\section*{Notes on the gap, the masses and the layer dependence of black phosphorus}

\paragraph{The claim.} A puckered phosphorus layer with five hoppings $t_1,\dots,t_5$ has at $\Gamma$ the gap
\begin{equation}
E_{g0}=4t_1+2t_2+4t_3+2t_5 ,
\label{gap}
\end{equation}
its armchair mass vanishes in proportion to this gap as the gap goes to zero, and a stack of $N$ layers has
\begin{equation}
E_g(N)=E_{g0}-2g\cos\frac{\pi}{N+1}.
\label{layers}
\end{equation}
The notes prove this twice and add the perpendicular field that closes the gap of two or three layers.

\paragraph{Which atoms do the hoppings join?} Let $x$ be the armchair and $y$ the zigzag direction, with periods $a$ and $b$. Each atom carries one orbital; the orbitals are orthonormal and their site energy is zero. A hopping $t$ is the matrix element of $H$ itself, with no extra minus sign. The atoms form two sublattices, $\alpha$ and $\beta$, and lie in two sublayers, upper and lower. Seen from an $\alpha$ atom, the in-plane displacements are as follows.

\begin{center}
\begin{tabular}{llll}
hopping & displacement & target & sublayer\\
$t_1$ & $(x_1,\pm b/2)$ & $\beta$ & same\\
$t_2$ & $(x_1-a/2,\,0)$ & $\beta$ & other\\
$t_3$ & $(x_1-a,\pm b/2)$ & $\beta$ & same\\
$t_4$ & $(\pm a/2,\pm b/2)$ & $\alpha$ & other\\
$t_5$ & $(x_1+a/2,\,0)$ & $\beta$ & other
\end{tabular}
\end{center}

From a $\beta$ atom all displacements are reversed. Throughout,
\begin{equation}
\Delta=2t_1+t_2+2t_3+t_5>0 .
\end{equation}
For numbers, take a model layer with the assumed values $t_1=-1.2$, $t_2=3.7$, $t_3=-0.2$, $t_4=-0.1$ and $t_5=-0.05$ eV, and the assumed periods $a=0.44$ nm and $b=0.33$ nm.

\section*{First derivation: Bloch matrix and determinants}

\paragraph{Why do four atoms per cell give a two-band problem?} Use Bloch sums with the phase $e^{i\mathbf k\cdot\mathbf r}$ at each atom, and order them as $\alpha,\beta$ of the upper sublayer, then $\alpha,\beta$ of the lower. With $c=\cos(k_yb/2)$, put
\begin{equation}
\begin{aligned}
p&=2c\left(t_1e^{ik_xx_1}+t_3e^{ik_x(x_1-a)}\right),\\
q&=t_2e^{ik_x(x_1-a/2)}+t_5e^{ik_x(x_1+a/2)},\\
s&=4t_4\,c\cos(k_xa/2).
\end{aligned}
\end{equation}
The table gives
\begin{equation}
H=\begin{pmatrix}A&B\\B&A\end{pmatrix},\quad
A=\begin{pmatrix}0&p\\p^*&0\end{pmatrix},\quad
B=\begin{pmatrix}s&q\\q^*&s\end{pmatrix}.
\end{equation}
The two diagonal blocks are equal because a shift by $(a/2,b/2)$ combined with an exchange of the sublayers maps the layer onto itself. Sums and differences of the sublayers therefore decouple into $A+B$ and $A-B$. The sum block has the energies
\begin{equation}
E_\pm=s\pm|f|,\qquad f=p+q ,
\label{root}
\end{equation}
and the difference block has $-s\pm|p-q|$.

\paragraph{Which pair borders the gap?} At $\Gamma$ the sum block gives $4t_4\pm\Delta$, and the difference block gives $-4t_4\pm|2t_1+2t_3-t_2-t_5|$. In the model the latter two levels lie at $-6.05$ and $6.85$ eV, outside the former two at $-1.25$ and $0.450$ eV. The gap at $\Gamma$ is thus $2\Delta$, which is (\ref{gap}). The hopping $t_4$ cancels because it moves both levels equally. The model value is $E_{g0}=1.70$ eV.

\paragraph{What does ``linear in $k$'' mean if phases are free?} Factor out the phase of the $t_1$ term:
\begin{equation}
f=e^{ik_xx_1}\sum_j w_je^{in_jk_xa/2},
\end{equation}
where $j=1,2,3,5$, the weights are $w_j=(2ct_1,\,t_2,\,2ct_3,\,t_5)$ and the integers are $n_j=(0,-1,-2,1)$. Along $y$ the function $f$ depends on $k_y$ through $c$ alone and is even, so it has no linear term. Along $x$ its linear term is $iPk_x$ with
\begin{equation}
P=x_1\Delta+\frac a2\,(t_5-t_2-4t_3).
\label{P}
\end{equation}
The number $P$ depends on $x_1$, although the energies do not, since the prefactor drops out of $|f|$. To obtain the mass without this ambiguity, square the sum:
\begin{equation}
|f|^2=\Big(\sum_jw_j\Big)^2-4\sum_{i<j}w_iw_j\sin^2\frac{(n_i-n_j)k_xa}{4}.
\label{square}
\end{equation}

\paragraph{The omitted expansion.} At $k_y=0$ and small $k_x$, (\ref{square}) becomes $|f|^2=\Delta^2+Ka^2k_x^2/4$ to second order, with
\begin{equation}
K=-(2t_1t_2+16t_1t_3+2t_1t_5+2t_2t_3+4t_2t_5+18t_3t_5).
\end{equation}
Take the root and add the expansion of $s$. With electron mass $m_e^{*}$ and hole mass $m_h^{*}$, both counted positive for a conduction minimum and a valence maximum,
\begin{equation}
\frac{\hbar^2}{m^{*}_{e,x}}=a^2\Big(\frac{K}{4\Delta}-t_4\Big),\qquad
\frac{\hbar^2}{m^{*}_{h,x}}=a^2\Big(\frac{K}{4\Delta}+t_4\Big).
\label{mx}
\end{equation}
At $k_x=0$ one has $|f|=\Delta-2(t_1+t_3)(1-c)$ near $\Gamma$, so
\begin{equation}
\frac{\hbar^2}{m^{*}_{e,y}}=-b^2\Big(\frac{t_1+t_3}{2}+t_4\Big),\qquad
\frac{\hbar^2}{m^{*}_{h,y}}=-b^2\Big(\frac{t_1+t_3}{2}-t_4\Big).
\label{my}
\end{equation}
In units of the free-electron mass, the model electrons have $0.183$ along $x$ and $0.875$ along $y$; the holes have $0.202$ and $1.17$.

\paragraph{Is the light mass proportional to the gap?} It is in a limit. Lower $t_2$ until $\Delta\to0$, with the other hoppings fixed and $t_1-t_3+t_5\neq0$. Then $K\to4(t_1-t_3+t_5)^2$, and (\ref{mx}) gives for both carriers
\begin{equation}
m_x^{*}\to\frac{\hbar^2E_{g0}}{2a^2(t_1-t_3+t_5)^2}.
\end{equation}
In the same limit $P\to a(t_1-t_3+t_5)$, and its dependence on $x_1$ disappears. The masses along $y$ contain no $1/\Delta$ and stay fixed.

The limit $\Delta\to0$ of (\ref{mx}) is plotted against the full armchair masses as $t_2$ changes the gap, with $t_1=-1.2$, $t_3=-0.2$, $t_4=-0.1$ and $t_5=-0.05$ eV and $a=0.44$ nm held fixed. Both masses join the straight line of the limit as the gap closes and fall below it as the gap grows. At the model gap of $1.70$ eV the line gives $0.303$ free-electron masses, against $0.183$ for electrons and $0.202$ for holes.

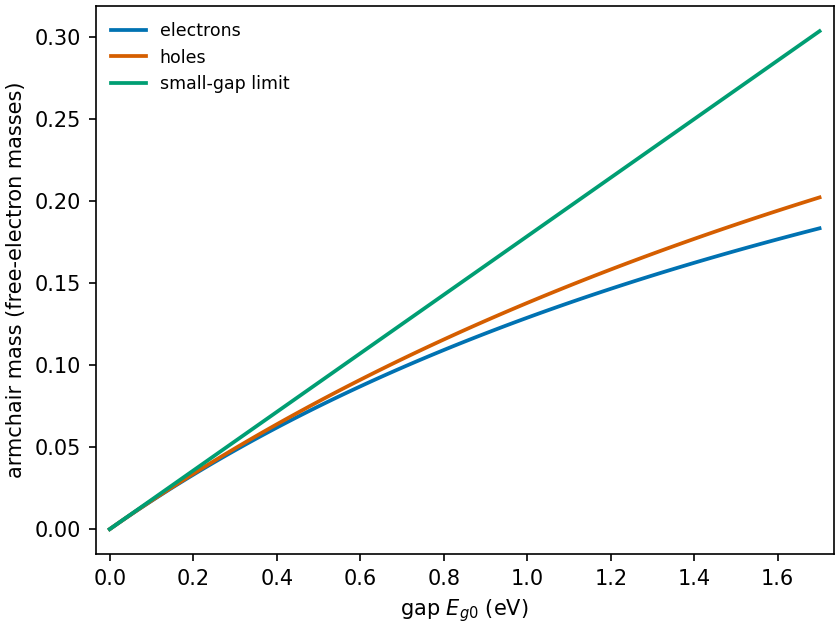

\paragraph{Where does $N+1$ come from?} Stack $N$ equal layers. At $\Gamma$, let neighbouring conduction states couple by $-\gamma_c$ and neighbouring valence states by $+\gamma_v$, both $\gamma$ positive, with no coupling between the two kinds. Let $T$ be the $N\times N$ matrix with ones next to the diagonal and zeros elsewhere. Expanding $D_N(z)=\det(z-T)$ along its last row gives
\begin{equation}
D_N=zD_{N-1}-D_{N-2},\qquad D_0=1,\quad D_1=z .
\end{equation}
For $z=2\cos\varphi$ the solution is $D_N=\sin[(N+1)\varphi]/\sin\varphi$. Its zeros are $\varphi=n\pi/(N+1)$ with $n=1,\dots,N$. The largest eigenvalue of $T$ is therefore $2\cos[\pi/(N+1)]$. It lowers the conduction edge by $\gamma_c$ times this value and raises the valence edge by $\gamma_v$ times it. With $g=\gamma_c+\gamma_v$ this is (\ref{layers}).

For an assumed $g=0.6$ eV the model gaps are:
\begin{center}
\begin{tabular}{lccccc}
$N$ & 1 & 2 & 3 & 4 & $\infty$\\
$E_g$ (eV) & 1.70 & 1.10 & 0.851 & 0.729 & 0.500
\end{tabular}
\end{center}

\paragraph{How does a perpendicular field enter?} Take $\gamma_c=\gamma_v=g/2$ and let the electron's potential energy rise linearly by a total $V$ from the first layer to the last. Place its zero at the centre, and write $U$ for the diagonal matrix of layer potentials. Apart from the common shift $4t_4$, the conduction states obey $\Delta+W$ with
\begin{equation}
W=-\frac g2\,T+U ,
\end{equation}
and the valence states obey $-\Delta+\frac g2T+U$. Let $R$ reverse the order of the layers. Then $RTR=T$ and $RUR=-U$, so $\frac g2T+U=-RWR$. If $\lambda$ is the lowest eigenvalue of $W$, the valence edge is $-\Delta-\lambda$ and the conduction edge is $\Delta+\lambda$. The gap is $2\Delta+2\lambda$.

For $N=2$ the characteristic equation is $\lambda^2=(V^2+g^2)/4$. For $N=3$ it is $\lambda^3=\lambda(V^2/4+g^2/2)$. Both cases read
\begin{equation}
E_g(N,V)=E_{g0}-\sqrt{V^2+(N-1)g^2},\qquad N=2,3,
\label{field}
\end{equation}
which reduces to (\ref{layers}) at $V=0$. The edges meet at
\begin{equation}
V_c=\sqrt{E_{g0}^2-(N-1)g^2}.
\label{vc}
\end{equation}
The model needs $V_c=1.59$ eV for two layers and $1.47$ eV for three.

\paragraph{What does potassium on the surface do in this picture?} Let singly charged potassium ions of areal density $n$ lie above the stack, with the opposite charge on a plane below it, and let the layers stay neutral. With spacing $d$ and relative permittivity $\varepsilon$ between the layers, Gauss's law gives the field $en/(\varepsilon\varepsilon_0)$. Hence $V=(N-1)e^2nd/(\varepsilon\varepsilon_0)$, and the gap closes at
\begin{equation}
n_c=\frac{\varepsilon\varepsilon_0V_c}{(N-1)e^2d}.
\end{equation}
With assumed $d=0.5$ nm and $\varepsilon=5$, this is $0.879$ ions per nm$^2$ for two layers and $0.407$ for three.

\section*{Second derivation: symmetry, commutators and images}

\paragraph{Can the gap be read off without a Bloch matrix?} Consider amplitudes that repeat under both shifts $(a/2,\pm b/2)$, each with exchange of sublayers. They are fixed by one value on $\alpha$ and one on $\beta$. Inversion about the midpoint of a $t_2$ bond exchanges $\alpha$ and $\beta$ and preserves the table. The eigenstates are therefore $u_+$, with equal amplitudes, and $u_-$, with opposite ones. Counting what an $\alpha$ atom receives from its neighbours gives
\begin{equation}
Hu_\pm=(4t_4\pm\Delta)\,u_\pm .
\end{equation}
The difference of the two energies is again (\ref{gap}).

\paragraph{Why is armchair the special direction?} Let the position operators be diagonal in the orbitals. Moving away from $\Gamma$ along $x$ replaces $H$ by
\begin{equation}
e^{-ikx}He^{ikx}=H-ik[x,H]-\frac{k^2}{2}[x,[x,H]]+\dots
\end{equation}
The commutators have elements $(x_i-x_j)t_{ij}$ and $(x_i-x_j)^2t_{ij}$, which depend on differences of position alone. They respect the repetition rule, so $u_+$ and $u_-$ couple to no other state. Inversion reverses $[x,H]$, which can therefore join $u_+$ to $u_-$ but has no diagonal element. The same holds for $[y,H]$. The mirror $y\to-y$, however, leaves both states unchanged and reverses $[y,H]$, so that element vanishes too. A linear interband element survives along $x$ and not along $y$.

\paragraph{Second order, with both terms.} Let $\delta_j$ be the $x$ displacement of hopping $j$ in the table, and $w_j$ its weight at $c=1$. For normalised states,
\begin{equation}
\begin{aligned}
|\langle u_-|[x,H]|u_+\rangle|&=|P|, & P&=\sum_jw_j\delta_j,\\
\langle u_\pm|[x,[x,H]]|u_\pm\rangle&=t_4a^2\pm S, & S&=\sum_jw_j\delta_j^2 .
\end{aligned}
\end{equation}
Nondegenerate perturbation theory with the denominator $2\Delta$ gives
\begin{equation}
E_\pm(k)=4t_4\pm\Delta+\frac{k^2}{2}\Big[-t_4a^2\pm\Big(\frac{P^2}{\Delta}-S\Big)\Big]+\dots
\end{equation}
The first term in the round bracket is the interband repulsion and the second comes from the double commutator. Since $\Delta=\sum_jw_j$,
\begin{equation}
P^2-\Delta S=-\sum_{i<j}w_iw_j(\delta_i-\delta_j)^2=\frac{Ka^2}{4}.
\end{equation}
This reproduces (\ref{mx}). It also shows that $x_1$ cancels between the two terms: dropping $S$ would leave a mass that depends on $x_1$. Along $y$ the double commutator acts alone, with diagonal elements $t_4b^2\pm b^2(t_1+t_3)/2$, and reproduces (\ref{my}).

\paragraph{Layers by images.} Close $2(N+1)$ layers into a ring, numbered by $l$. The waves $\sin(\varphi l)$ with $\varphi=n\pi/(N+1)$ fit the ring and obey
\begin{equation}
\sin[\varphi(l-1)]+\sin[\varphi(l+1)]=2\cos\varphi\,\sin(\varphi l).
\end{equation}
They vanish at $l=0$ and $l=N+1$. Layers $1$ to $N$ then receive nothing from outside, as in a free stack. The choices $n=1,\dots,N$ give $N$ different eigenvalues $2\cos\varphi$, hence all of them. The wave $n=1$ gives both band edges, and (\ref{layers}) follows. The $1$ in $N+1$ comes from the nodes, which sit one spacing outside the end layers.

\paragraph{The field as a tilted spin.} For $N=2$ and $N=3$, let $J_x$ and $J_z$ be the matrices of a spin $j=(N-1)/2$ in units of $\hbar$. Comparing elements gives
\begin{equation}
W=-\frac{g}{\sqrt{N-1}}\,J_x-\frac{V}{N-1}\,J_z .
\end{equation}
A rotation turns this into $-BJ_z$ with $B^2=g^2/(N-1)+V^2/(N-1)^2$. The lowest eigenvalue is $-jB=-\frac12\sqrt{V^2+(N-1)g^2}$, which is (\ref{field}) once more.

\paragraph{Does the mass law survive in the field?} For two layers the lowest eigenvector of $W$ is $\chi=(\cos\frac\eta2,\sin\frac\eta2)$ with $\tan\eta=g/V$. The valence edge has the layer amplitudes $R\chi$. Their overlap is
\begin{equation}
\langle R\chi|\chi\rangle=\sin\eta=\frac{g}{\sqrt{V^2+g^2}},
\end{equation}
and it equals $g/E_{g0}$ at closing, or $0.353$ in the model. An interband element that acts alike within each layer is reduced by this factor. Inserting the field-reduced gap into the single-layer mass formula would miss the reduction.

\section*{What each route assumes}

\paragraph{Common ground.} Both routes take one orthonormal orbital per atom, the five hoppings of the table, $\Delta>0$, and the difference-block levels outside the gap. For stacks, both take equal layers, coupling between nearest layers, and no mixing of conduction and valence states at $\Gamma$. For the field, both add $\gamma_c=\gamma_v$ and a linear potential that is constant within each layer. All gaps are gaps at $\Gamma$.

\paragraph{First route.} It needs the equality of the two sublayer blocks, but neither inversion labels nor perturbation theory. Equation (\ref{root}) therefore holds at every $\mathbf k$, and small $k$ enters when masses are extracted. The determinant expansion also works for unequal layers, with changed coefficients, and the characteristic equation of $W$ can be written for any $N$.

\paragraph{Second route.} It needs inversion, the mirror and two nondegenerate levels at $\Gamma$, and it yields energies to second order in $k$. The position operator serves to generate Bloch phases. The images require equal layers and equal couplings. The spin form stops at $N=3$: for four layers $J_x$ has the off-diagonal elements $\sqrt3/2,\,1,\,\sqrt3/2$, which no common factor makes equal.